Prebias before a spin-transfer write: a one-mode model

A current that flows before a write pulse changes the thermal cone from which the free layer starts to switch. One precession mode is enough to give the resulting change of pulse length in closed form. We apply it to a residual current of opposite polarity.

The model

Take the free layer as a single macrospin at fixed temperature T, with its easy axis along the spin polarization and a damping-like torque of constant efficiency. The tilt from the initial direction is θ, and the anisotropy energy is ΔkBT sin²θ, where Δ is the thermal stability factor.

The reduced current j is the current divided by the critical current at which the initial state loses stability. Positive j drives the write. The reduced time is τ = t/t₀, where t₀ is the decay time of a small tilt at zero current. Without noise, the Landau–Lifshitz–Gilbert equation with spin torque gives dθ/dτ = (j − cos θ) sin θ.

Linearizing leaves one mode with transverse components x and y, where θ² = x² + y²:

dx/dτ = (j − 1)x − Ωy + ξx
dy/dτ = (j − 1)y + Ωx + ξy    (1)

Here Ω is the reduced precession frequency. The thermal terms ξx and ξy are independent Gaussian white noises, each with correlation δ(τ − τ′)/Δ.

The model is Eq. (1) on the whole x–y plane. The mode equilibrates at j = i₀ < 1, and at τ = 0 the current steps to j = i > 1. A write fails if θ lies below a threshold θc when the pulse ends.

Solution

Precession leaves an axially symmetric distribution unchanged, so Ω drops out. The probability density ρ of u = θ² obeys the Fokker–Planck equation

∂ρ/∂τ = −2(j − 1) ∂(uρ)/∂u + (2/Δ) ∂(u ∂ρ/∂u)/∂u.

Substitution shows that ρ = exp(−u/s)/s is a solution if its mean s = ⟨θ²⟩ satisfies

ds/dτ = 2(j − 1)s + 2/Δ.    (2)

Setting ds/dτ = 0 at j = i₀ gives the initial cone:

s₀ = 1/[Δ(1 − i₀)].    (3)

At i₀ = 0 this is the equipartition value 1/Δ, which confirms the noise strength. A prebias 0 < i₀ < 1 widens the cone, and a negative one narrows it.

During the write, Eq. (2) integrates to

s(τ) = (s₀ + b) exp[2(i − 1)τ] − b,  with b = 1/[Δ(i − 1)].    (4)

The constant b represents the noise that acts during the pulse. Integrating ρ from 0 to θc² gives the write error rate

W = 1 − exp(−θc²/s).    (5)

A target rate W* therefore requires s* = −θc²/ln(1 − W*). Take W* low enough that s* exceeds both s₀ and 1/Δ. The required pulse length is

τ* = ln[(s* + b)/(s₀ + b)]/[2(i − 1)].    (6)

The prebias enters through s₀ + b, which it multiplies by

R = (s₀ + b)/(1/Δ + b) = (i − i₀)/[i(1 − i₀)].

The gain g, defined as τ* without prebias minus τ* with prebias, is then

g = ln{(i − i₀)/[i(1 − i₀)]}/[2(i − 1)].    (7)

The stability factor, the threshold and the target have all cancelled. Since R − 1 = i₀(i − 1)/[i(1 − i₀)], the gain has the sign of i₀. At fixed pulse length, with W ≪ 1 and s ≫ b at the end of the pulse both with and without prebias, Eqs. (4) and (5) reduce to W ≈ θc² exp[−2(i − 1)τ]/(s₀ + b), so the prebias divides the error rate by R.

An opposite-polarity residual current

Let i₀ = −0.3, i = 2 and W* = 1.0 × 10⁻⁹. Assume the model parameters Δ = 60, t₀ = 1 ns and θc = 1 rad. The table compares this case with zero and with reversed prebias. Its last column is the error rate when the pulse keeps the length chosen for i₀ = 0.

i₀ | rms cone (degrees) | required pulse (ns) | gain (ps) | W at fixed pulse
−0.3 | 6.49 | 12.124 | -61 | 1.13 × 10⁻⁹
0 | 7.40 | 12.062 | 0 | 1.00 × 10⁻⁹
0.3 | 8.84 | 11.965 | 97 | 8.24 × 10⁻¹⁰

The residual current gives R = 0.885. The model's pulse must be lengthened by 61 ps, or its error rate rises by 13 percent.

Noise during the pulse limits this penalty. Setting b = 0 would give R = 1/(1 − i₀) and a larger penalty of 131 ps. With b retained, R = 1/i + (i − 1)/[i(1 − i₀)] exceeds 1/i however negative i₀ is. The penalty thus stays below ln(i)/[2(i − 1)], which corresponds to 347 ps here.

The gain g t₀ is plotted against the prebias i₀ for i = 2 and t₀ = 1 ns, with and without the noise during the pulse. Both curves change sign at i₀ = 0, and at the marked residual current, i₀ = −0.3, the noise already cuts the penalty by about half. As i₀ becomes more negative, the b = 0 curve falls without bound, while Eq. (7) flattens toward its limit of -347 ps.

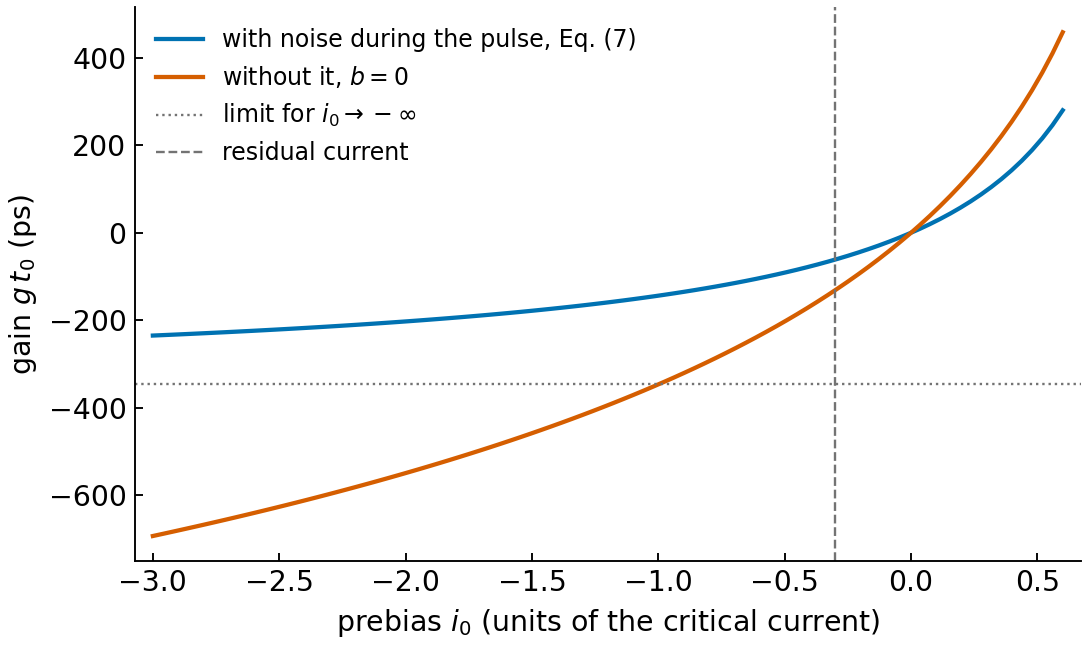

Comparison with the general statement

Equation (7) extends beyond the threshold model because the prebias acts as a time shift. For i₀ < 0, Eq. (4) gives s = 1/Δ at τ = −g. The narrowed cone has then grown into the very distribution from which an unbiased write starts. For 0 < i₀ < 1 the roles are exchanged: the unbiased cone reaches s₀ at τ = g.

With white noise the motion is a Markov process, so equal distributions under equal currents have equal futures. Hence

W(τ; i₀) = W(τ + g; 0)  for τ ≥ 0 and τ + g ≥ 0,    (8)

whatever the later large-angle motion and whichever set of final orientations counts as a failure. The premises are equilibration about the initial direction, an abrupt current step, and the validity of Eq. (1) during the prebias and the first interval |g| of the write. Because j − cos θ ≈ j − 1 + θ²/2, the last premise requires θ² ≪ 1 and θ² ≪ |j − 1| over those cones.

The one-mode model meets these premises by construction. Its shift of 61 ps is the time the write current spends reopening the cone from 6.49 to 7.40 degrees.